In a block eigensolver such as LOBPCG, the trial basis joins old directions to preconditioned residuals. Take one vector $q$ from the old space and one $w$ from the new block, both of length one in the overlap metric $S$. In exact arithmetic $q^\dagger K^{-1}w=0$, where $K$ is the preconditioner, but $q$ and $w$ may still be far from $S$-orthogonal.

The pairs below are constructed, not taken from a run. They lie in the plane of $z_1$ and $z_N$, the solutions of $K^{-1}z=\mu Sz$ with the smallest and largest $\mu$. The model is a one-dimensional crystal with ultrasoft pseudopotentials; "kinetic $K$" means $1/(T+1\ \text{hartree})$, with $T$ the plane-wave kinetic energy.

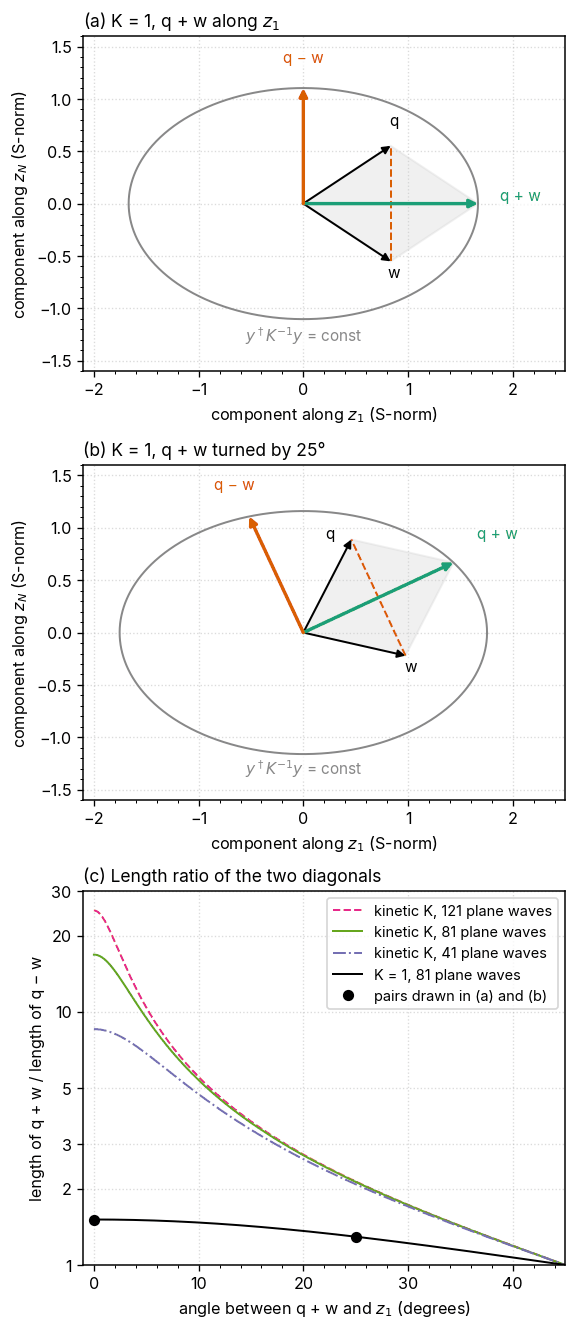

**Exercise**

Let $G$ be the $2\times2$ matrix of $S$-overlaps of $q$ and $w$.

1. With kinetic $K$, the basis grows from 41 to 121 plane waves. Estimate the factor by which the condition number of $G$ changes when $q+w$ lies along $z_1$, and when it lies 10° away.
2. Keep the 10° tilt and raise the cutoff without limit, so that $\mu_N/\mu_1\to\infty$. What does the condition number of $G$ do?

**Solution**

**1.** Let $c$ be the $S$-overlap of $q$ and $w$, real and positive here. $G$ has eigenvalues $1\pm c$, and the squared diagonals of the rhombus are $2\pm2c$. The condition number is therefore the square of the length ratio $r$ in panel (c).

At 0° the blue and magenta curves start near 8.5 and 25:

$$\frac{25^2}{8.5^2}\approx\frac{625}{72}\approx 8.7.$$

At 10° they pass near 4.7 and 5.5:

$$\frac{5.5^2}{4.7^2}\approx\frac{30}{22}\approx1.4.$$

**2.** Panels (a) and (b) supply the geometry. The diagonals are perpendicular because $q$ and $w$ are equally long, and their tips lie on one ellipse because $q^\dagger K^{-1}w=0$. The ellipse has axis ratio $\sqrt\kappa$, with $\kappa=\mu_N/\mu_1$. For a tilt $\beta$, equating $y^\dagger K^{-1}y$ at the two tips gives

$$r^2=\frac{\kappa+\tan^2\beta}{1+\kappa\tan^2\beta}\;\longrightarrow\;\cot^2\beta .$$

At 10° the limit is $5.67^2\approx32$. The condition number levels off, and with 121 plane waves it is already within about a tenth of its ceiling.

Only the aligned pair keeps getting worse, since there $r^2=\kappa$. For large $\kappa$, the formula puts the half-height of $r^2$ at $\tan\beta\approx1/\sqrt\kappa$. For the magenta curve that is $1/25$ rad, or 2.3°. Raising the cutoff thus makes the worst case more severe but confines it to a narrower range of directions.